\section*{Memory window with charge trapped at the ferroelectric--interlayer interface}

\subsection*{Premises and conventions}

An n-channel transistor has a planar gate stack made of a metal gate, an insulating film of thickness $t_F$, an interlayer of thickness $t_I$ and a p-type semiconductor. All quantities are uniform in the plane. The coordinate $x$ runs from the gate ($x=0$) towards the channel, and fields and polarisations count as positive in that direction. The electric displacement is $\varepsilon_0\varepsilon_FE_F+P_x$ in the film and $\varepsilon_0\varepsilon_IE_I$ in the interlayer, with constant relative permittivities and a uniform remanent polarisation $P_x$. The plane $x=t_F$ carries a trapped charge $\sigma$ per area, the semiconductor carries $-Q$ per area, and the dielectrics hold no other free charge. The capacitances per area are
\begin{equation}
C_F=\frac{\varepsilon_0\varepsilon_F}{t_F},\qquad C_I=\frac{\varepsilon_0\varepsilon_I}{t_I},\qquad C_\Sigma=C_F+C_I .
\end{equation}
A positive gate pulse leaves the state $+$, with $P_x=+P$ and $\sigma=-s$. A negative pulse leaves the state $-$, with $P_x=-P$ and $\sigma=+s$. Here $P\ge0$ and $s\ge0$, and a non-switching film is the case $P=0$. Reading changes neither $P_x$ nor $\sigma$. The memory window is the signed difference of the threshold voltages, $\mathrm{MW}=V_T^--V_T^+$.

\subsection*{1. The window and its sense}

\textbf{Question.} Find the window and the condition under which the hysteresis changes sense.

\textbf{Solution.} Gauss's law at the semiconductor surface and at the trapping plane gives
\begin{equation}
\varepsilon_0\varepsilon_IE_I=Q,\qquad \varepsilon_0\varepsilon_IE_I-\varepsilon_0\varepsilon_FE_F-P_x=\sigma .
\end{equation}
The voltage across the two dielectrics is therefore
\begin{equation}\label{eq:U}
U=E_Ft_F+E_It_I=\frac{Q}{C_I}+\frac{Q-P_x-\sigma}{C_F}.
\end{equation}
The gate voltage is $V_G=\phi_{ms}+\psi_s+U$, where $\phi_{ms}$ is the work-function difference expressed as a voltage and $\psi_s$ is the surface potential. Threshold is defined by a fixed value of $\psi_s$ at which the mobile channel charge is taken as zero. Then $Q$ equals the magnitude $Q_T$ of the depletion charge, which is the same in both states. Collecting the terms common to both states in $V_T^0$ gives $V_T^\pm=V_T^0\mp(P-s)/C_F$, and hence
\begin{equation}\label{eq:MW}
\boxed{\mathrm{MW}=\frac{2(P-s)}{C_F}=\frac{2(P-s)\,t_F}{\varepsilon_0\varepsilon_F}.}
\end{equation}
A sheet charge or a polarisation common to both states shifts the two thresholds equally and cancels from the window.

Let the drain current, which rises with $V_G-V_T$, be plotted upwards and $V_G$ to the right. The rising sweep starts from the state $-$ and the falling sweep from the state $+$. For $s<P$ the falling branch lies to the left of the rising one, and the loop runs counterclockwise. For $s>P$ it lies to the right, and the loop runs clockwise. A non-switching film with $s>0$ thus has a clockwise loop.

\subsection*{2. Scaling at given trapped charge}

\textbf{Question.} What does dimensional analysis fix, and what are the limits of small and large $s/P$?

\textbf{Solution.} The eight quantities $\mathrm{MW}$, $P$, $s$, $Q_T$, $t_F$, $t_I$, $\varepsilon_0\varepsilon_F$ and $\varepsilon_0\varepsilon_I$ contain three independent dimensions: charge, voltage and length. By the Buckingham theorem they form five dimensionless groups, so that for $P>0$
\begin{equation}
\frac{C_F\,\mathrm{MW}}{P}=\Phi\left(\frac{s}{P},\frac{t_I}{t_F},\frac{\varepsilon_I}{\varepsilon_F},\frac{Q_T}{P}\right).
\end{equation}
Equation~\eqref{eq:MW} supplies what the dimensions leave open: $\Phi=2(1-s/P)$, independent of the last three arguments. At given $P$ and $s$ the window is proportional to $t_F/\varepsilon_F$ and does not depend on the interlayer or the doping. The forms suited to $s\ll P$ and to $s\gg P$ are
\begin{equation}
\mathrm{MW}=\frac{2P}{C_F}\left(1-\frac{s}{P}\right)=-\frac{2s}{C_F}\left(1-\frac{P}{s}\right).
\end{equation}
Each bracket ends at first order because the window is linear in both charges. The crossover is the zero at $s=P$. The relative sensitivity $\partial\ln|\mathrm{MW}|/\partial\ln s=s/(s-P)$ tends to $0$ for small $s/P$, tends to $1$ for large $s/P$, and diverges at the crossover.

\subsection*{3. Depth of the trapped charge}

\textbf{Question.} For this part, spread the same total charge into the film with a density proportional to $e^{-y/\lambda}$, where $y=t_F-x$ and $0<y<t_F$. Find the window for small and large $\ell=\lambda/t_F$.

\textbf{Solution.} At fixed $Q$, a sheet $d\sigma$ at position $x$ changes the field between the gate and the sheet by $-d\sigma/(\varepsilon_0\varepsilon_F)$ and leaves the field beyond it unchanged. It shifts the threshold by $-x\,d\sigma/(\varepsilon_0\varepsilon_F)$, so it has the weight $x/t_F$ relative to a sheet at the interface. Averaging this weight with $\eta=y/t_F$ gives
\begin{equation}\label{eq:w}
\mathrm{MW}=\frac{2(P-ws)}{C_F},\qquad
w=\frac{\int_0^1(1-\eta)e^{-\eta/\ell}\,d\eta}{\int_0^1e^{-\eta/\ell}\,d\eta}=1-\ell+\frac{1}{e^{1/\ell}-1}.
\end{equation}
For small $\ell$ the last term is of order $e^{-1/\ell}$. For large $\ell$ the series $1/(e^z-1)=1/z-1/2+z/12+O(z^3)$ applies with $z=1/\ell$. Thus
\begin{equation}
w=1-\ell+O(e^{-1/\ell})\quad(\ell\ll1),\qquad
w=\frac12+\frac{1}{12\ell}+O(\ell^{-3})\quad(\ell\gg1).
\end{equation}
The line $1-\ell$ meets the plateau $1/2$ at the crossover $\ell=1/2$. Since the density falls with $y$, its centroid lies in the half of the film next to the interlayer, and $1/2<w<1$. The change of sense moves to $s=P/w$, which lies between $P$ and $2P$.

\subsection*{4. The charge left by writing}

\textbf{Question.} Return to a sheet at the interface and adopt the following model. The traps have a constant density $D_t$ per area and energy. They exchange electrons with the channel, which during writing is a conductor at fixed surface potential. In equilibrium they are neutral when the interlayer voltage $V_I=E_It_I$ vanishes, and their charge relaxes towards its momentary equilibrium value with a constant time $\tau_0$. Pulses $U=\pm U_w$, each of length $t_w$, alternate without pause. The polarisation takes the value $\pm P$ at the start of each pulse, with $P$ independent of the pulse and of the thicknesses. Find the window read at the ends of the pulses in the periodic state.

\textbf{Solution.} Solving \eqref{eq:U} for $V_I=Q/C_I$ gives
\begin{equation}
V_I=\frac{C_FU+P_x+\sigma}{C_\Sigma}.
\end{equation}
A positive $V_I$ lowers the trap levels by $qV_I$ relative to the Fermi level of the channel, where $q$ is the elementary charge. The equilibrium charge is then $-C_tV_I$, with $C_t=q^2D_t$. With $g=C_t/C_\Sigma$ the rate law reads
\begin{equation}\label{eq:rate}
\tau_0\frac{d\sigma}{dt}=-(\sigma+C_tV_I)=-(1+g)\sigma-g\,(C_FU+P_x).
\end{equation}
During a positive pulse $\sigma$ relaxes towards $-s_\infty$ with the time constant $\tau$, where
\begin{equation}
s_\infty=\frac{g}{1+g}(C_FU_w+P),\qquad \tau=\frac{\tau_0}{1+g}.
\end{equation}
In the periodic state this pulse carries $\sigma$ from $+s$ to $-s$, so
\begin{equation}
-s=-s_\infty+(s+s_\infty)e^{-t_w/\tau},\qquad s=s_\infty\tanh\frac{t_w}{2\tau}.
\end{equation}
Each pulse multiplies a deviation from this state by $e^{-t_w/\tau}$, so the state is approached from any initial charge.

The eight quantities $\mathrm{MW}$, $U_w$, $P$, $C_F$, $C_I$, $C_t$, $t_w$ and $\tau_0$ contain the dimensions voltage, charge per area and time. Their five groups may be taken as $\mathrm{MW}/U_w$, $C_F/C_I$, $g$, $p=P/(C_FU_w)$ and $\theta=t_w/\tau_0$. Inserting $s$ into \eqref{eq:MW} gives
\begin{equation}\label{eq:master}
\frac{\mathrm{MW}}{2U_w}=p-(1+p)f,\qquad f=\frac{g}{1+g}\tanh\frac{(1+g)\theta}{2},
\end{equation}
with $s=(C_FU_w+P)f$. The ratio $C_F/C_I$ does not appear separately. For positive $g$ and $\theta$ both factors of $f$ lie between $0$ and $1$, so $0<f<1$.

\subsection*{5. Limits of the non-switching gate}

\textbf{Question.} For $P=0$, find the small and large regimes of pulse length, trap density and both thicknesses. Define each crossover as the intersection of the two leading asymptotes.

\textbf{Solution.} Equation~\eqref{eq:master} reduces to
\begin{equation}\label{eq:zero}
\mathrm{MW}=-2U_wf .
\end{equation}
The window is negative, proportional to the write voltage, and smaller in magnitude than $2U_w$.

\emph{Pulse length.} The expansions $\tanh z=z-z^3/3+\dots$ and $\tanh z=1-2e^{-2z}+\dots$, with $z=t_w/(2\tau)$, give
\begin{align}
f&=\frac{g\theta}{2}\left[1-\frac{(1+g)^2\theta^2}{12}+\dots\right] &&(t_w\ll2\tau),\label{eq:short}\\
f&=\frac{g}{1+g}\left[1-2e^{-t_w/\tau}+\dots\right] &&(t_w\gg2\tau).\label{eq:long}
\end{align}
The window grows linearly with $t_w$ and then saturates. The asymptotes meet at $t_w=2\tau$, where the window has reached the fraction $\tanh1=0.762$ of its saturated value.

\emph{Trap density.} At $g=0$ the logarithmic derivative of $1/(1+g)$ with respect to $g$ is $-1$, and that of the hyperbolic tangent is $\theta/\sinh\theta$. For large $g$ at fixed $\theta$ the hyperbolic tangent differs from $1$ by less than any power of $1/g$. Hence
\begin{align}
f&=g\tanh\frac{\theta}{2}\left[1-g\left(1-\frac{\theta}{\sinh\theta}\right)+\dots\right] &&(g\to0),\label{eq:few}\\
f&=1-\frac1g+O(g^{-2}) &&(g\to\infty).
\end{align}
The correction in \eqref{eq:few} is negative because $\sinh\theta>\theta$. For large $g$ the charge approaches $C_FU_w$, the value that cancels $V_I$ during the pulse, and the window approaches $-2U_w$. The crossover is
\begin{equation}
g_\times=\coth\frac{\theta}{2},
\end{equation}
which tends to $1$ for long pulses and behaves as $2/\theta$ for short ones.

\emph{Film thickness.} In the saturated limit $\theta\to\infty$, $f=C_t/(C_t+C_I+C_F)$. Inserting $C_F=\varepsilon_0\varepsilon_F/t_F$ gives
\begin{equation}\label{eq:tF}
f=\frac{C_t}{C_t+C_I}\,\frac{t_F}{t_F+t_F^*},\qquad t_F^*=\frac{\varepsilon_0\varepsilon_F}{C_t+C_I}.
\end{equation}
The geometric series yields
\begin{align}
\mathrm{MW}&=-\frac{2U_wC_t\,t_F}{\varepsilon_0\varepsilon_F}\left[1-\frac{t_F}{t_F^*}+\dots\right] &&(t_F\ll t_F^*),\\
\mathrm{MW}&=-\frac{2U_wC_t}{C_t+C_I}\left[1-\frac{t_F^*}{t_F}+\dots\right] &&(t_F\gg t_F^*),
\end{align}
with the crossover at $t_F^*$. In a thin film $s$ tends to the constant $C_tU_w$, and the window is proportional to $t_F$ as in part 2. In a thick film $s$ falls as $1/t_F$ at fixed write voltage, which cancels the factor $t_F$ in \eqref{eq:MW}.

\emph{Interlayer thickness.} The saturated $f$ is symmetric in $C_F$ and $C_I$. Exchanging the two layers gives the crossover $t_I^*=\varepsilon_0\varepsilon_I/(C_t+C_F)$ and
\begin{align}
\mathrm{MW}&=-\frac{2U_wC_t\,t_I}{\varepsilon_0\varepsilon_I}\left[1-\frac{t_I}{t_I^*}+\dots\right] &&(t_I\ll t_I^*),\\
\mathrm{MW}&=-\frac{2U_wC_t}{C_t+C_F}\left[1-\frac{t_I^*}{t_I}+\dots\right] &&(t_I\gg t_I^*).
\end{align}
The interlayer, absent from \eqref{eq:MW}, thus enters through the charge that is written. Each permittivity appears in the ratio of thickness to permittivity, so its large limit is the thin limit of that layer and its small limit is the thick one.

\subsection*{6. Change of sense with a switching polarisation}

\textbf{Question.} For $P>0$, locate the zero of the window in polarisation, write voltage and pulse length.

\textbf{Solution.} By \eqref{eq:master} the window vanishes at $p=f/(1-f)$. Since $f$ depends on neither $P$ nor $U_w$, the critical values of these two parameters are
\begin{equation}\label{eq:crit}
P_c=\frac{f}{1-f}\,C_FU_w,\qquad U_c=\frac{1-f}{f}\,\frac{P}{C_F}.
\end{equation}
The value $P_c$ exceeds the charge $fC_FU_w$ of the non-switching gate by the factor $1/(1-f)$, because the polarisation draws the further charge $fP$ into the traps. The forms suited to small and large write voltage are
\begin{equation}
\mathrm{MW}=\frac{2(1-f)P}{C_F}\left(1-\frac{U_w}{U_c}\right)=-2fU_w\left(1-\frac{U_c}{U_w}\right).
\end{equation}
The loop is clockwise for $P<P_c$, or equivalently for $U_w>U_c$.

As the pulses lengthen, $f$ rises from $0$ towards $g/(1+g)$. It passes the value $p/(1+p)$ if $p<g$, and for $p\ge g$ the loop is counterclockwise at every finite pulse length. For $p<g$, inverting the hyperbolic tangent gives the critical length
\begin{equation}\label{eq:tc}
t_c=2\tau\,\mathrm{artanh}\frac{p(1+g)}{g(1+p)}=\tau\ln\frac{g+p+2gp}{g-p}.
\end{equation}
Expanding the logarithm at fixed $g$, first in $p$ and then in $\delta=g-p$, gives
\begin{align}
t_c&=\frac{2\tau_0p}{g}\,(1-p+\dots) &&(p\to0),\\
t_c&=\tau\left[\ln\frac{2g(1+g)}{\delta}-\frac{(1+2g)\,\delta}{2g(1+g)}+\dots\right] &&(\delta\to0^+).
\end{align}
The critical length vanishes linearly as the film becomes non-switching and diverges logarithmically as $p$ approaches $g$.

\subsection*{7. Retention}

\textbf{Question.} After writing, each state is held at $U=0$ with its polarisation fixed and with the same rate law. Find the window after a time $t$.

\textbf{Solution.} By \eqref{eq:rate}, $s$ relaxes towards $gP/(1+g)$ with the time constant $\tau$. Equation~\eqref{eq:MW} then gives
\begin{equation}
\mathrm{MW}(t)=M_h+[\mathrm{MW}(0)-M_h]\,e^{-t/\tau},\qquad M_h=\frac{2P}{(1+g)C_F}.
\end{equation}
The lasting window $M_h$ is $(2P/C_F)(1-g+\dots)$ for small $g$ and $(2P/gC_F)(1-1/g+\dots)$ for large $g$, with the crossover at $g=1$. For $P=0$ the window decays to zero without changing sign, and it halves in the time $\tau\ln2$. For $P>0$ an initially negative window passes through zero at
\begin{equation}\label{eq:tr}
t_r=\tau\ln\left(1+\frac{|\mathrm{MW}(0)|}{M_h}\right)
\end{equation}
and is positive afterwards.

\subsection*{8. Numbers for a non-switching HfO$_2$ gate}

\textbf{Question.} A model of a non-switching HfO$_2$ gate has $P=0$, $t_F=10$ nm and $t_I=1$ nm. It is written with $U_w=2$ V and $t_w=20$ $\mu$s. The assumed parameters are $\varepsilon_F=20$, $\varepsilon_I=3.9$, $D_t=0.1$ nm$^{-2}$\,eV$^{-1}$ and $\tau_0=10$ $\mu$s, so all results belong to the model and not to the material. Evaluate the window and the crossovers.

\textbf{Solution.} The capacitances are $C_F=1.77$, $C_I=3.45$ and $C_t=1.60$, all in $\mu$F/cm$^2$. They give $g=0.307$, $\tau=7.65$ $\mu$s and $f=0.203$. The trapped charge is $s=0.718$ $\mu$C/cm$^2$, or $0.0448$ elementary charges per nm$^2$. Equation~\eqref{eq:MW} gives
\begin{equation}
\mathrm{MW}=-0.811\ \mathrm{V},
\end{equation}
a clockwise loop whose width halves after $5.30$ $\mu$s of holding.

The crossover in pulse length is $2\tau=15.3$ $\mu$s, and the saturated window is $-0.939$ V. The table compares \eqref{eq:zero} with the two-term expansion for the corresponding side of the crossover.

\begin{center}
\begin{tabular}{cccc}
$t_w$ ($\mu$s) & MW (V) & expansion (V) & form used\\
\hline
$2$ & $-0.122$ & $-0.122$ & \eqref{eq:short}\\
$10$ & $-0.539$ & $-0.526$ & \eqref{eq:short}\\
$20$ & $-0.811$ & $-0.801$ & \eqref{eq:long}\\
$100$ & $-0.939$ & $-0.939$ & \eqref{eq:long}
\end{tabular}
\end{center}

At $t_w=20$ $\mu$s the crossover in trap density is $g_\times=1.31$, or $D_t=0.428$ nm$^{-2}$\,eV$^{-1}$. The model lies below it, and the two terms of \eqref{eq:few} give a window of $-0.806$ V.

The thickness crossovers are $t_F^*=3.50$ nm and $t_I^*=1.02$ nm. The film lies on the thick side. By \eqref{eq:tF}, doubling $t_F$ multiplies the saturated window by $1.15$, and the limit for an infinitely thick film is $-1.27$ V.

If the charge $s$ found above is spread with an assumed depth $\lambda=2$ nm, \eqref{eq:w} gives $w=0.807$, against $1-\ell=0.800$ at first order. The window becomes $-0.654$ V.

With the charge at the interface and the same pulses, \eqref{eq:crit} shows that a switching polarisation $P_c=0.900$ $\mu$C/cm$^2$ closes the window. An assumed $P=0.5$ $\mu$C/cm$^2$ lies below this value and gives $p=0.141$ and $s=0.819$ $\mu$C/cm$^2$. Since $s>P$, the loop is still clockwise, with $\mathrm{MW}=-0.360$ V. By \eqref{eq:tc} it would be counterclockwise for pulses shorter than $t_c=8.97$ $\mu$s. On holding, the negative window passes through zero at $t_r=4.64$ $\mu$s by \eqref{eq:tr} and tends to $M_h=0.432$ V.

The non-switching gate is compared in the figure with films of $P=0.5$ and $1.5$ $\mu$C/cm$^2$, through the window \eqref{eq:master} as a function of pulse length at $U_w=2$ V and $g=0.307$. Each curve falls from $2P/C_F$ for short pulses and saturates for $t_w\gg2\tau$, and for $P=0$ the loop is clockwise throughout. The smaller polarisation has $p<g$ and its loop changes sense at $t_c=8.97$ $\mu$s, while the larger has $p=0.424>g$ and its loop stays counterclockwise at every pulse length.

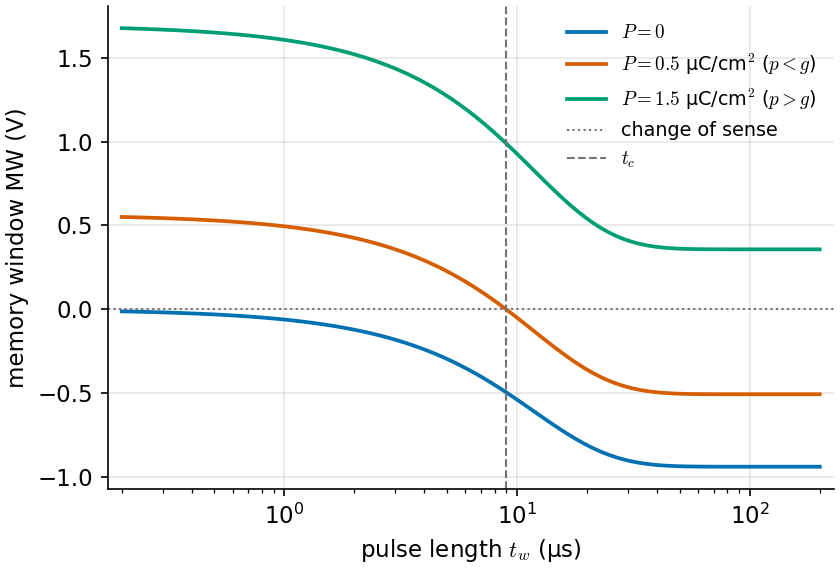

